\section*{Dissociation barrier from bond-order conservation: limits and scaling}

\subsection*{1. Premises and conventions}

Adsorbed AB dissociates into adsorbed A and B. All energies are per molecule. $D>0$ is the bond energy of free AB; $Q_{AB}\ge 0$, $Q_A>0$, $Q_B>0$ are the heats of adsorption of AB, A and B. Zero-point, thermal and pressure--volume terms are left out, so reaction enthalpy and reaction energy coincide. Define
\begin{equation}
W=D+Q_{AB},\qquad s=Q_A+Q_B,\qquad H=W-s .
\end{equation}
$W$ takes adsorbed AB to free atoms; $H>0$ means endothermic dissociation.

The model rests on four premises.
\begin{enumerate}
\item An atom X bound to the surface with bond order $x$ has the Morse energy $-Q_X(2x-x^2)$, with free atoms as zero.
\item Atoms adsorbed far apart each have $x=1$. At the crossing with the atomic curve the A--B bond order is zero and the two atoms share one unit of surface bond order, $x_A+x_B=1$.
\item The transition state lies midway in energy between the barrier-free limit (the level of adsorbed AB) and this crossing.
\item If the midpoint falls below the reactant or the product, the higher of these two levels replaces it.
\end{enumerate}

\subsection*{2. The shared pair and the barrier}

With $x_B=1-x_A$ the pair energy is
\begin{equation}
E(x_A)=-s+Q_A(1-x_A)^2+Q_Bx_A^2 .
\end{equation}
Its second derivative, $2s$, is positive. Setting the first derivative to zero gives the minimum:
\begin{equation}
x_A=\frac{Q_A}{s},\qquad E_{\min}=-s+P,\qquad P=\frac{Q_AQ_B}{Q_A+Q_B}.
\end{equation}
$P$ is the cost of sharing. Adsorbed AB lies at $-W$, so the crossing lies $W-s+P=H+P$ above it. The midpoint is
\begin{equation}
E^*=\tfrac12\left[H+\frac{Q_AQ_B}{Q_A+Q_B}\right],
\end{equation}
and premise 4 completes the barrier:
\begin{equation}
E^\ddagger=\max\left(0,\;H,\;E^*\right).
\end{equation}
$E^*\ge 0$ requires $H\ge -P$, and $E^*\ge H$ requires $H\le P$. The midpoint law therefore holds in the window $|H|\le P$. There the reverse barrier is $E^*-H=(P-H)/2$. At $H=0$ both barriers equal $P/2$.

\subsection*{3. Dimensional analysis}

Four energies and one dimension leave three ratios. $D$ and $Q_{AB}$ enter through their sum, which leaves two. Take
\begin{equation}
\sigma=\frac{s}{W},\qquad \delta=\frac{Q_A-Q_B}{Q_A+Q_B},\qquad |\delta|<1 .
\end{equation}
Then $P=s(1-\delta^2)/4$ and
\begin{equation}
\frac{E^\ddagger}{W}=\max\left(0,\;1-\sigma,\;\frac12-\frac{3+\delta^2}{8}\,\sigma\right).
\end{equation}
Multiplying all four energies by $\lambda>0$ multiplies the barrier by $\lambda$. Exchanging A and B changes the sign of $\delta$ and leaves the barrier unchanged.

\subsection*{4. Crossovers in total atomic binding}

Hold $W$ and $\delta$ fixed and raise $s$. The conditions $H=P$ and $H=-P$ give
\begin{equation}
s_1=\frac{4W}{5-\delta^2},\qquad s_2=\frac{4W}{3+\delta^2}.
\end{equation}
\begin{itemize}
\item Weak binding, $s\le s_1$: $E^\ddagger=W-s$. The leading value is $W$, the correction is $-s$, and the reverse barrier is zero.
\item Intermediate binding, $s_1\le s\le s_2$: $E^\ddagger=W/2-(3+\delta^2)s/8$.
\item Strong binding, $s\ge s_2$: $E^\ddagger=0$. Just below $s_2$ the barrier is $(3+\delta^2)(s_2-s)/8$.
\end{itemize}
The ratio $s_2/s_1=(5-\delta^2)/(3+\delta^2)$ is $5/3$ for equal atoms and tends to 1 as $|\delta|\to1$.

For equal atoms the barrier falls steeply along the product level, then more gently through the midpoint window, and stays at zero beyond it; asymmetry lowers the barrier inside the window and draws the two edges together. The plot shows $E^\ddagger/W$ against $\sigma=s/W$ for $\delta=0$, for $|\delta|=0.6$ and in the limit $|\delta|\to1$, each at fixed $W$. The vertical lines mark the window edges for equal atoms.

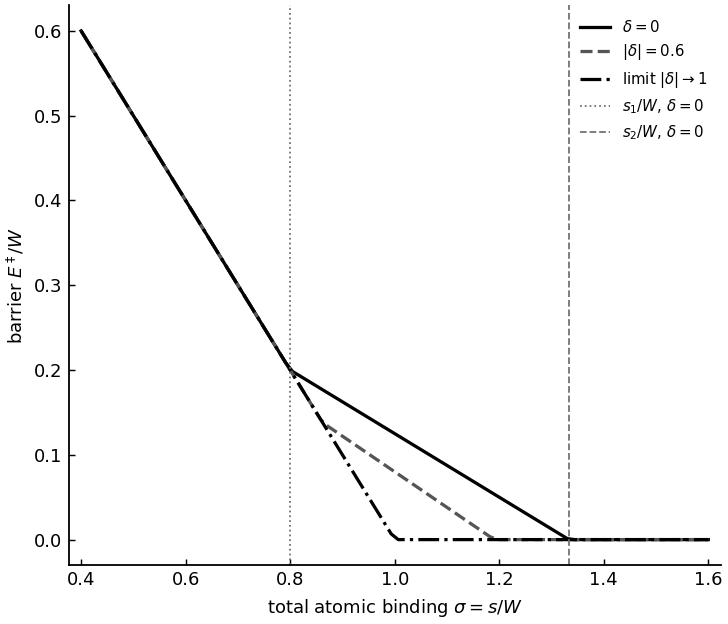

In the window, varying $s$ at fixed $W$ and $\delta$ gives
\begin{equation}
\frac{dE^\ddagger}{dH}=\frac{3+\delta^2}{8},
\end{equation}
whereas varying $W$ at fixed $Q_A,Q_B$ gives $1/2$. The slope of barrier against reaction enthalpy thus depends on which parameter drives the change. For equal atoms it is $3/8$ along a series of surfaces with constant $W$.

\subsection*{5. Limits in $D$ and $Q_{AB}$}

Hold $Q_A,Q_B$ fixed and put $W_1=s-P$, $W_2=s+P$. Then
\begin{equation}
E^\ddagger=
\begin{cases}
0, & W\le W_1,\\
\tfrac12(W-W_1), & W_1\le W\le W_2,\\
W-s, & W\ge W_2.
\end{cases}
\end{equation}
\textbf{Small $D$.} If $Q_{AB}<W_1$, the barrier is zero for all $D\le W_1-Q_{AB}$.

\textbf{Large $D$.} $E^\ddagger=D+Q_{AB}-s$: the leading term is $D$ and the correction is $Q_{AB}-s$.

\textbf{$Q_{AB}$.} Measure the transition state from gaseous AB, $E_g=E^\ddagger-Q_{AB}$. The three branches become
\begin{equation}
E_g=-Q_{AB},\qquad \tfrac12(D-Q_{AB}-W_1),\qquad D-s .
\end{equation}
For small $Q_{AB}$ and $W_1<D<W_2$, the gas-referred barrier starts at $(D-W_1)/2$ and falls with slope $-1/2$. For large $Q_{AB}$ it saturates at $D-s$. If $W_1<D<s$, it changes sign inside the window at
\begin{equation}
Q_{AB}^{0}=D-W_1=D-s+P .
\end{equation}

\subsection*{6. Limits in one atomic heat}

Hold $W$ and $Q_A$ fixed and set $g=W-Q_A$. Since $Q_B-P=Q_B^2/(Q_A+Q_B)$,
\begin{equation}
E^*=\tfrac12\left[g-\frac{Q_B^2}{Q_A+Q_B}\right]
=\tfrac12\left[g-\frac{Q_B^2}{Q_A}+O\!\left(\frac{Q_B^3}{Q_A^2}\right)\right].
\end{equation}
The term linear in $Q_B$ cancels: stronger binding of B lowers the product level by $Q_B$, while the sharing cost rises by the same amount to first order.

If $g\le0$, then $H<0$ and $E^*<0$ for every $Q_B>0$, and the barrier is zero. If $g>0$, the window edges are the positive roots of $H=P$ and $H=-P$:
\begin{align}
Q_B^{(1)}&=\tfrac12\left[W-3Q_A+\sqrt{W^2-2WQ_A+5Q_A^2}\right],\\
Q_B^{(2)}&=\tfrac12\left[g+\sqrt{g\,(W+3Q_A)}\right].
\end{align}
\textbf{Small $Q_B$.} For $Q_B\le Q_B^{(1)}$ the product level governs and $E^\ddagger=g-Q_B$. The limit $Q_B\to0$ at fixed $g>0$ therefore gives $g$, not the $g/2$ of the midpoint law.

\textbf{Large $Q_B$.} For $Q_B\ge Q_B^{(2)}$ the barrier is zero. The slope
\begin{equation}
\frac{\partial E^*}{\partial Q_B}=-\tfrac12\left(1-\frac{Q_A^2}{s^2}\right)
\end{equation}
at $Q_B^{(2)}$ gives the linear onset below that edge.

\textbf{Small $g/W$.} Put $Q_A=W-g$ and expand the roots:
\begin{equation}
Q_B^{(1)}=\frac g2+\frac{g^2}{8W}+\dots,\qquad
Q_B^{(2)}=\sqrt{gW}+\frac g2+\dots
\end{equation}
The lower edge scales as $g$ and the upper as $\sqrt g$, so their ratio grows as $2\sqrt{W/g}$. The limits in $Q_A$ at fixed $Q_B$ follow by exchanging the labels.

\subsection*{7. Limits in asymmetry}

At fixed $W$ and $s$, within the window,
\begin{equation}
E^*=\frac W2-\frac{3s}{8}-\frac{s\delta^2}{8}.
\end{equation}
Equal atoms give the highest midpoint, and a small asymmetry lowers it quadratically. For $|\delta|=1-\eta$ with $\eta\ll1$, $P=s\eta/2+O(s\eta^2)$. The window closes and $E^\ddagger\to\max(0,H)$. The largest excess over this limit is $P/2$, reached at $H=0$.

\subsection*{8. Numbers for a model metal film}

The model system is a homonuclear process gas A$_2$ on a contact-metal film. Assumed parameters are $D=9.8$ eV, $Q_{AB}=0.4$ eV and $Q_A=Q_B=Q=6.0$ eV. All results below belong to this model.
\begin{equation}
W=10.2\ \mathrm{eV},\quad H=-1.80\ \mathrm{eV},\quad P=3\ \mathrm{eV}.
\end{equation}
Since $|H|<P$, the midpoint law applies: $E^\ddagger=0.600$ eV from adsorbed A$_2$ and $E_g=0.200$ eV from the gas. The reverse barrier is $2.40$ eV.

For equal atoms $P=Q/2$, and the edges in $Q$ are $2W/5=4.08$ eV and $2W/3=6.80$ eV. Thermoneutral dissociation falls at $W/2=5.10$ eV. Further assumed values of $Q$, at the same $W$, cover all three branches:

\begin{center}
\begin{tabular}{ccccl}
$Q$ (eV) & $H$ (eV) & $E^*$ (eV) & $E^\ddagger$ (eV) & branch\\ \hline
$3.5$ & $3.20$ & $2.48$ & $3.20$ & product level\\
$4.5$ & $1.20$ & $1.73$ & $1.73$ & midpoint\\
$5.5$ & $-0.80$ & $0.97$ & $0.97$ & midpoint\\
$7.5$ & $-4.80$ & $-0.53$ & $0$ & barrier-free
\end{tabular}
\end{center}

\textbf{Unequal atoms.} Keep $W$ and $s$, but assume $Q_A=8.0$ eV and $Q_B=4.0$ eV. The midpoint barrier becomes $0.433$ eV, lower by $s\delta^2/8=0.167$ eV. At this $Q_A$ the window in $Q_B$ runs from $1.18$ to $5.44$ eV. The two-term expansions in $g$ give $1.16$ and $5.84$ eV.

\textbf{Temperature.} Let the dissociation rate be $k=\nu e^{-E^\ddagger/k_BT}$ with $\nu$ independent of $Q$. This adds the group $E^\ddagger/k_BT$. For equal atoms in the window, $\partial E^\ddagger/\partial Q=-3/4$, so
\begin{equation}
\frac{\partial\ln k}{\partial Q}=\frac{3}{4k_BT}.
\end{equation}
At $700$ K an increase of $Q$ by $4k_BT/3=0.0804$ eV multiplies the rate by $e$.

Let desorption of A$_2$ have barrier $Q_{AB}$ and, as a further assumption, the same prefactor. Then
\begin{equation}
\frac{k}{k_{\rm des}}=e^{-E_g/k_BT}.
\end{equation}
For $k_BT\gg|E_g|$ the ratio is $1-E_g/k_BT+\dots$. For $k_BT\ll|E_g|$ it tends exponentially to zero if $E_g>0$ and grows exponentially if $E_g<0$. The scale $|E_g|/k_B$ separates these regimes and equals $2320$ K here. At $700$ K the ratio is $0.0363$, so desorption is faster. The two rates become equal at $Q_{AB}^{0}=0.800$ eV with $Q$ fixed, or at $Q=2(D-Q_{AB})/3=6.27$ eV with $Q_{AB}$ fixed. Both points lie inside the midpoint window.